# One curve, slid along the time axis

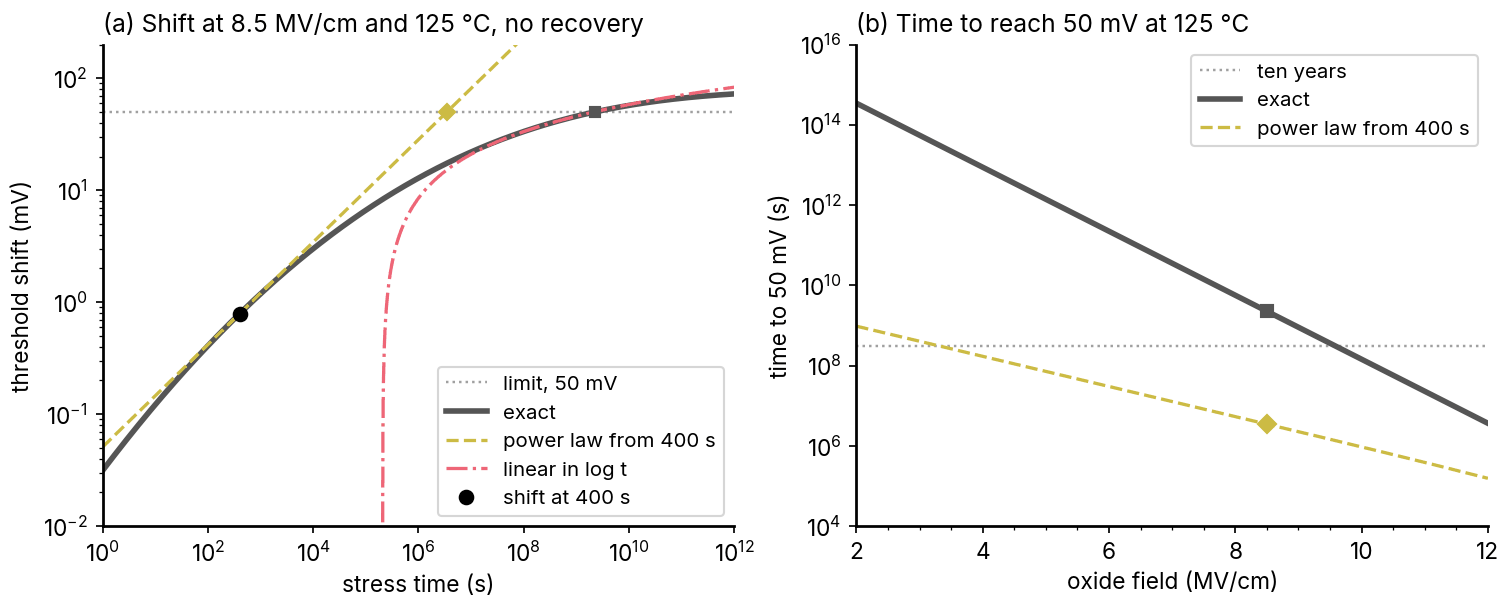

**Panel (b), solid line.** This is a model p-channel transistor under constant stress. Count the powers of ten the line drops from 2 to 12 MV/cm and divide by ten: about 0.8 decade of time per MV/cm. The model charges defects over barriers with a Gaussian spread of heights. Each extra MV/cm lowers the mean barrier by 0.063 eV, and the thermal energy $kT$ at 125 °C is 0.0343 eV, so the time shrinks by

$$e^{0.063/0.0343}\approx 6.3,$$

which is 0.8 decade.

**Panel (a), solid curve.** The field moves all barriers equally and leaves their spread alone. Every shift, small or large, therefore speeds up by the same factor. On this logarithmic time axis, a new field slides the whole curve sideways without changing its shape: left for a stronger field, right for a weaker one.

**Panel (a), black dot.** The dashed line takes its slope from the solid curve here, at 400 s. Now weaken the field but keep the test at 400 s. The curve slides right, so the dot lands on an earlier part of it, where it is steeper. The extrapolated line climbs faster and reaches 50 mV far too soon.

**Panel (b), gap between the lines.** That is why the gap widens towards the left. The power law does predict longer life at weaker fields, but it gives away more than half of the decades gained.

**Panel (a), the 10 mV level: your turn.** When does the shift reach 10 mV at 6 MV/cm, still at 125 °C? Read the time where the solid curve crosses 10 mV. The field is 2.5 MV/cm weaker than the one drawn, so move right by $2.5\times0.8=2$ decades. You should land near $4\times10^{7}$ s, a little over a year.

Time and hardware: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
